A nickel oxide scale at 1300 K grows by outward diffusion of cations through vacancies, and in-plane stress can change its resistance to that flux. The simple formula treats the stress as uniform at its mean: the flux changes by the factor $\exp(\bar\sigma V/kT)$, with $\bar\sigma$ the mean stress (compression negative) and $V$ an activation volume combining vacancy formation and migration. The figure assumes $V=+5$ Å³, so compression raises the resistance; a negative $V$ would make compression lower it. For a graded stress, the scale can be cut into equal layers, each given its own mean stress, with their resistances added in series. Panel (a) shows this for one profile; panel (b) gives the error in the flux for a family of linear profiles.

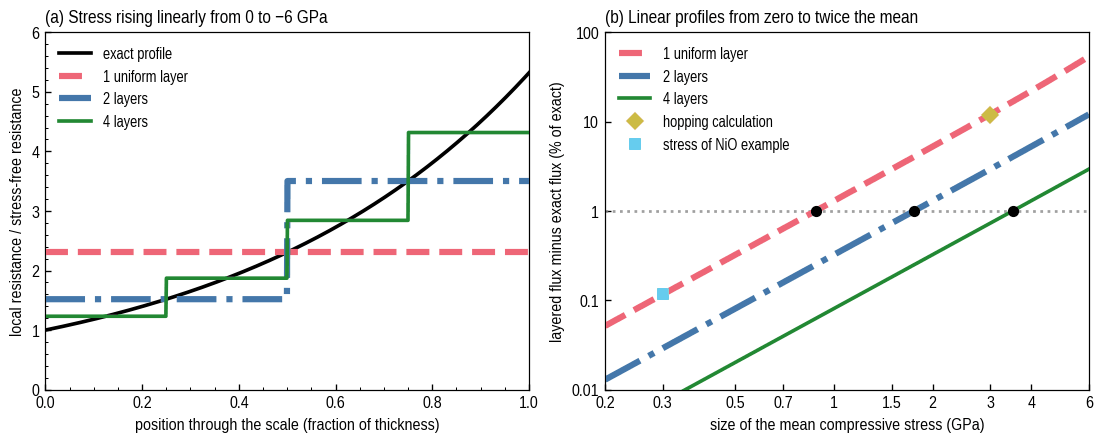

**Question.** In a scale of this family, the stress runs linearly from zero at one face to −5 GPa at the other. What is the smallest number of equal layers that keeps the flux within 1% of the exact model result?

- **A.** 2
- **B.** 3
- **C.** 4
- **D.** 6

**Answer: B.**

The black dots in (b) mark where each line reaches 1%. From one layer to two, and from two to four, the permitted mean stress doubles, so it is proportional to the number of layers $N$. The reason is that the error depends only on the stress change across a single layer:

$$\frac{J_\text{layered}}{J_\text{exact}}=\frac{\sinh(S/N)}{S/N}\approx 1+\frac{S^2}{6N^2},\qquad S=\frac{|\bar\sigma|V}{kT}.$$

The first dot lies near 0.9 GPa, which puts the undrawn three-layer limit near $3\times0.9=2.7$ GPa. The mean stress here is 2.5 GPa, so three layers suffice.

**Why the others fail**

- **A:** Follow the blue line to 2.5 GPa. It has already crossed the dotted line. Each flat step in (a) encloses less area than the black curve above the same interval, so the resistance is too low and the flux too high.
- **C:** The green line is safely below 1% at this stress, but four is not the smallest number that works. The figure draws no three-layer line; the spacing of the dots supplies it.
- **D:** This comes from dividing the peak stress, 5 GPa, by 0.9 GPa. The axis of (b) is the mean stress. In terms of the full stress change, each layer may span about 1.8 GPa, and $5/1.8\approx2.8$ again rounds up to three.

**Range of the simple formula.** For linear profiles starting from zero, one uniform layer is good to 1% up to a mean compression of about 0.9 GPa. That limit scales as $kT/|V|$: doubling the assumed volume would halve it. The 1% measures only the cost of ignoring the gradient, not the accuracy of a predicted growth rate for a real scale.